\section*{Electron--electron coalescence of the Dirac--Coulomb equation}

\subsection*{1. Premises and conventions}

Hartree atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$ and $c=1/\alpha$, with $\alpha$ the fine-structure constant. Bold $\boldsymbol\alpha_i$ and $\beta_i$ are the Dirac matrices of electron $i$. Energies include the rest energy. For two electrons and a point nucleus of charge $Z$ at the origin, without projection operators,
\begin{equation}
H=\sum_{i=1}^{2}\left(c\,\boldsymbol\alpha_i\cdot\mathbf p_i+\beta_i c^2-\frac{Z}{r_i}\right)+\frac1{r},\qquad r=|\mathbf r_1-\mathbf r_2| .
\end{equation}
Let $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, with conjugate momenta $\mathbf p$ and $\mathbf P$. Then $\mathbf p_1=\mathbf p+\mathbf P/2$, $\mathbf p_2=-\mathbf p+\mathbf P/2$, and
\begin{equation}
\sum_i c\,\boldsymbol\alpha_i\cdot\mathbf p_i=c(\boldsymbol\alpha_1-\boldsymbol\alpha_2)\cdot\mathbf p+\frac c2(\boldsymbol\alpha_1+\boldsymbol\alpha_2)\cdot\mathbf P .
\end{equation}

The coalescence point lies away from the nucleus, $R>0$. Near it the wave function is taken as $r^{\nu}[\chi_0(\hat{\mathbf r},\mathbf R)+o(1)]$, with $\chi_0$ smooth in $\mathbf R$ and with termwise differentiation allowed. The operator $\mathbf p$ lowers the power of $r$ by one, and so does $1/r$. The terms with $\mathbf P$, $\beta_i$, $Z$ and $E$ do not lower it. At order $r^{\nu-1}$,
\begin{equation}
\left[c(\boldsymbol\alpha_1-\boldsymbol\alpha_2)\cdot\mathbf p+\frac1r\right]r^\nu\chi_0=0 .
\end{equation}
Neither $Z$ nor $E$ enters, so $\nu$ cannot depend on them.

To follow the solution to finite $r$, use a relative model: drop the $\mathbf P$ term and freeze the nuclear potential at $\mathbf R$. With $V=1/r$,
\begin{equation}
\left[c(\boldsymbol\alpha_1-\boldsymbol\alpha_2)\cdot\mathbf p+(\beta_1+\beta_2)c^2\right]\psi=W\psi,\qquad W=\bar E-V,\quad \bar E=E+\frac{2Z}{R}.
\end{equation}
This model has the same order-$r^{\nu-1}$ equation as the full problem, hence the same $\nu$. Take $\bar E>0$.

\subsection*{2. Block equations for the singlet}

Label the four blocks of $\psi$ by large (L) or small (S) components of electrons 1 and 2. With Pauli matrices $\boldsymbol\sigma_i$,
\begin{align}
(W-2c^2)\psi^{LL}&=c(\boldsymbol\sigma_1\cdot\mathbf p\,\psi^{SL}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi^{LS}),\\
W\psi^{SL}&=c(\boldsymbol\sigma_1\cdot\mathbf p\,\psi^{LL}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi^{SS}),\\
W\psi^{LS}&=c(\boldsymbol\sigma_1\cdot\mathbf p\,\psi^{SS}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi^{LL}),\\
(W+2c^2)\psi^{SS}&=c(\boldsymbol\sigma_1\cdot\mathbf p\,\psi^{LS}-\boldsymbol\sigma_2\cdot\mathbf p\,\psi^{SL}).
\end{align}
The relative $s$-wave singlet has $\psi^{LL}=f(r)\,s$ and $\psi^{SS}=g(r)\,s$, where $s$ is the spin singlet. Total spin zero means $\boldsymbol\sigma_2 s=-\boldsymbol\sigma_1 s$. The two middle equations then give, where $W\ne0$,
\begin{equation}
\psi^{SL}=\psi^{LS}=c\,\boldsymbol\sigma_1\cdot\mathbf a\,s,\qquad \mathbf a=\frac1W\,\mathbf pF,\qquad F=f+g .
\end{equation}
The field $\mathbf a$ is radial with a magnitude that depends on $r$ alone, so $\mathbf p\times\mathbf a=0$ and
\begin{equation}
\boldsymbol\sigma_1\cdot\mathbf p\;\boldsymbol\sigma_1\cdot\mathbf a\,s=(\mathbf p\cdot\mathbf a)\,s .
\end{equation}
For the other product, $\sigma_{2i}\sigma_{1j}s=\sigma_{1j}\sigma_{2i}s=-\sigma_{1j}\sigma_{1i}s$. Since $p_ia_j$ is symmetric in $i,j$,
\begin{equation}
\boldsymbol\sigma_2\cdot\mathbf p\;\boldsymbol\sigma_1\cdot\mathbf a\,s=-(\mathbf p\cdot\mathbf a)\,s .
\end{equation}
The first and last block equations therefore share one right-hand side:
\begin{equation}
(W-2c^2)f=(W+2c^2)g=2c^2\,\mathbf p\cdot\frac1W\mathbf pF\equiv D .
\end{equation}

\subsection*{3. The reduced radial equation}

Solve for $f$ and $g$ and add:
\begin{equation}
F=D\left(\frac1{W-2c^2}+\frac1{W+2c^2}\right)=\frac{2W}{W^2-4c^4}\,D .
\end{equation}
With $\mathbf p=-i\nabla$, $D=-2c^2\nabla\cdot(W^{-1}\nabla F)$. Hence
\begin{equation}
\nabla\cdot\left(\frac1W\nabla F\right)+\frac{W^2-4c^4}{4c^2W}F=0 .
\end{equation}
Multiply by $W$ and use $W'=-V'$:
\begin{equation}
F''+\left(\frac2r+\frac{V'}{\bar E-V}\right)F'+\left[\left(\frac{\bar E-V}{2c}\right)^2-c^2\right]F=0 .
\end{equation}
The function in this equation is the sum of the LL and SS amplitudes. They follow from it as
\begin{equation}
f=\frac{W+2c^2}{2W}F,\qquad g=\frac{W-2c^2}{2W}F .
\end{equation}

\subsection*{4. The exponent}

For $r\to0$,
\begin{equation}
\frac{V'}{\bar E-V}=\frac{1}{r(1-\bar Er)}\to\frac1r,\qquad \left(\frac{\bar E-V}{2c}\right)^2\to\frac{\alpha^2}{4r^2}.
\end{equation}
The leading equation is
\begin{equation}
F''+\frac3rF'+\frac{\alpha^2}{4r^2}F=0 .
\end{equation}
Inserting $F=r^\nu$ gives $\nu(\nu-1)+3\nu+\alpha^2/4=0$, so
\begin{equation}
\nu_\pm=-1\pm\sqrt{1-\frac{\alpha^2}{4}} .
\end{equation}
As $r\to0$, $f$ and $g$ both tend to $F/2$. The norm near $r=0$ involves $\int r^{2\nu+2}\,dr$, which diverges for $\nu_-$ because $2\nu_-+2=-2\sqrt{1-\alpha^2/4}<-1$. It converges for $\nu_+$. Therefore
\begin{equation}
F\propto r^{\nu},\qquad \nu=\sqrt{1-\frac{\alpha^2}{4}}-1=-\frac{\alpha^2}{8}+O(\alpha^4).
\end{equation}
This is a weak divergence in place of a finite value with a linear cusp.

\subsection*{5. The singular point}

The coefficient of $F'$ is also singular where $\bar E=V$, at
\begin{equation}
r_0=\frac1{\bar E},\qquad r_0=\frac{\alpha^2}{2}\ \text{ for }\ \bar E=2c^2 .
\end{equation}
By Fuchs' theorem, $r^\nu$ times a power series represents the solution for $0<r<r_0$. To continue past $r_0$, set $\bar E=2c^2$ and $\rho=r/r_0$. Then $W=2c^2(1-1/\rho)$, and with primes now denoting $d/d\rho$,
\begin{equation}
F''+\left(\frac3\rho-\frac1{\rho-1}\right)F'+\frac{\alpha^2}{4}\left(\frac1{\rho^2}-\frac2\rho\right)F=0 .
\end{equation}
Multiplication by $\rho^3/(\rho-1)$ gives
\begin{equation}
\left[\frac{\rho^3}{\rho-1}F'\right]'=\frac{\alpha^2}{4}\,\frac{\rho(2\rho-1)}{\rho-1}\,F .
\end{equation}
At fixed $\rho$ write $F=1+\alpha^2F_1+\dots$. Since $\rho(2\rho-1)=(\rho-1)(2\rho+1)+1$, integration gives
\begin{equation}
F_1'=\frac{\rho-1}{4\rho^3}\left[\rho^2+\rho+\ln|\rho-1|+C\,\Theta(\rho-1)\right].
\end{equation}
For $\rho<1$ the integration constant is zero, since it would add the excluded solution $\nu_-$. The source $1/(\rho-1)$ is not integrable across $\rho=1$, so the differential equation leaves the outer constant $C$ open. The premises here are that $F$ is continuous at $\rho=1$ and that $C$ does not depend on $\alpha$.

Inner check: for $\rho\to0$ the bracket tends to $\rho^2/2$, so $\rho F_1'\to-1/8$, which is the first-order term of $\nu$.

At $\rho=1$, $F$ tends to a nonzero value for small $\alpha$, and $f$ and $g$ have simple poles there. The continued function is thus a local solution at real $\bar E$, not a square-integrable state.

\subsection*{6. Return of the slope 1/2}

Since $d/dr=2c^2\,d/d\rho$, the leading slope outside $r_0$ is
\begin{equation}
\frac{dF}{dr}=\frac{\rho-1}{2\rho^3}\left[\rho^2+\rho+\ln(\rho-1)+C\right]\;\longrightarrow\;\frac12\qquad(\rho\to\infty).
\end{equation}
The limit does not depend on $C$.

The expansion must hold at large $\rho$ too. Integrate the equation for $F$ twice from $\rho=2$. There $2t-1\le3(t-1)$ for $t\ge2$, so the source term is bounded by
\begin{equation}
\frac{\alpha^2}{4}\int_2^\rho\frac{u-1}{u^3}\int_2^u3t\,dt\,du\;\max|F|\le\frac38\,\alpha^2\rho\,\max|F| .
\end{equation}
Hence $F=1+O(\alpha^2\rho)$, and reinsertion shows that the slope formula has a relative error $O(\alpha^2\rho)=O(r)$. The value $1/2$ is reached for $r_0\ll r\ll1$.

The LL amplitude recovers later. From $f=F(2\rho-1)/[2(\rho-1)]$,
\begin{equation}
\frac1f\frac{df}{dr}=\frac1F\frac{dF}{dr}-\frac{2c^2}{(\rho-1)(2\rho-1)} .
\end{equation}
Set $r=\alpha t$, so $\rho=2t/\alpha$, and let $\alpha\to0$ at fixed $t$:
\begin{equation}
\frac1f\frac{df}{dr}\to\frac12-\frac1{4t^2}=\frac12-\frac{\alpha^2}{4r^2}.
\end{equation}
This changes sign at $r=\alpha/\sqrt2$. The sum $F$ regains the slope $1/2$ for $r\gg\alpha^2/2$, while the LL amplitude regains it for $r\gg\alpha/\sqrt2$.

The slope $dF/dr$ of the sum is compared with the logarithmic slope $f^{-1}df/dr$ of the LL amplitude in the figure, both from the leading formulas with $\bar E=2c^2$ and $C=0$. Over the plotted range the first stays close to $1/2$, while the second starts out negative, crosses zero near the marked radius $\alpha/\sqrt2=$ 0.00516 bohr and then rises toward $1/2$.

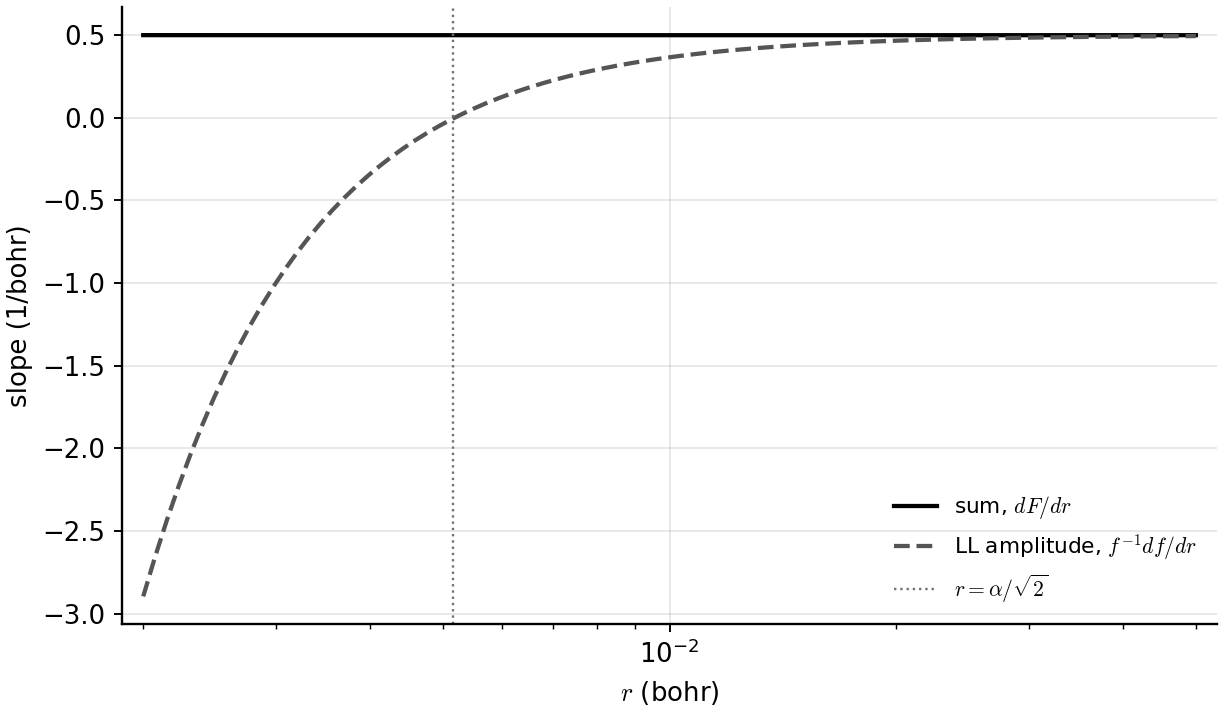

\subsection*{7. Illustration: two-electron Sn$^{48+}$}

Take $Z=$ 50. The Dirac 1s state of a point nucleus has energy $\gamma c^2$ with $\gamma=\sqrt{1-(Z\alpha)^2}$, and both radial amplitudes vary as $r_i^{\gamma-1}e^{-Zr_i}$. Its mean radius is
\begin{equation}
a_{1s}=\frac{\int_0^\infty r_i^{2\gamma+1}e^{-2Zr_i}\,dr_i}{\int_0^\infty r_i^{2\gamma}e^{-2Zr_i}\,dr_i}=\frac{2\gamma+1}{2Z}.
\end{equation}
This gives $\gamma=$ 0.9311 and $a_{1s}=$ 0.0286 bohr.

For the local energy, use the independent-electron value $E=2\gamma c^2$ and place the pair at $R=a_{1s}$:
\begin{equation}
\bar E=2\gamma c^2+\frac{2Z}{a_{1s}},\qquad r_0=\frac1{\bar E}.
\end{equation}
The results of this model are:
\begin{itemize}
\item exponent: $\nu=$ −6.66 × 10⁻⁶;
\item singular radius: $r_0=$ 2.60 × 10⁻⁵ bohr, or 1.38 × 10⁻⁶ nm;
\item reference radius: $\alpha^2/2=$ 2.66 × 10⁻⁵ bohr;
\item radius against 1s size: $r_0/a_{1s}=$ 9.08 × 10⁻⁴;
\item sign change of the LL slope at the reference energy, against 1s size: $\alpha/(\sqrt2\,a_{1s})=$ 0.180.
\end{itemize}
At $r=a_{1s}$, the leading formulas for $\bar E=2c^2$ and $C=0$ give a slope of 0.500 per bohr for $F$ and a logarithmic slope of 0.484 per bohr for the LL amplitude. The power law $r^\nu$ thus belongs to a region far smaller than the 1s shell, and its exponent is the same for every $Z$.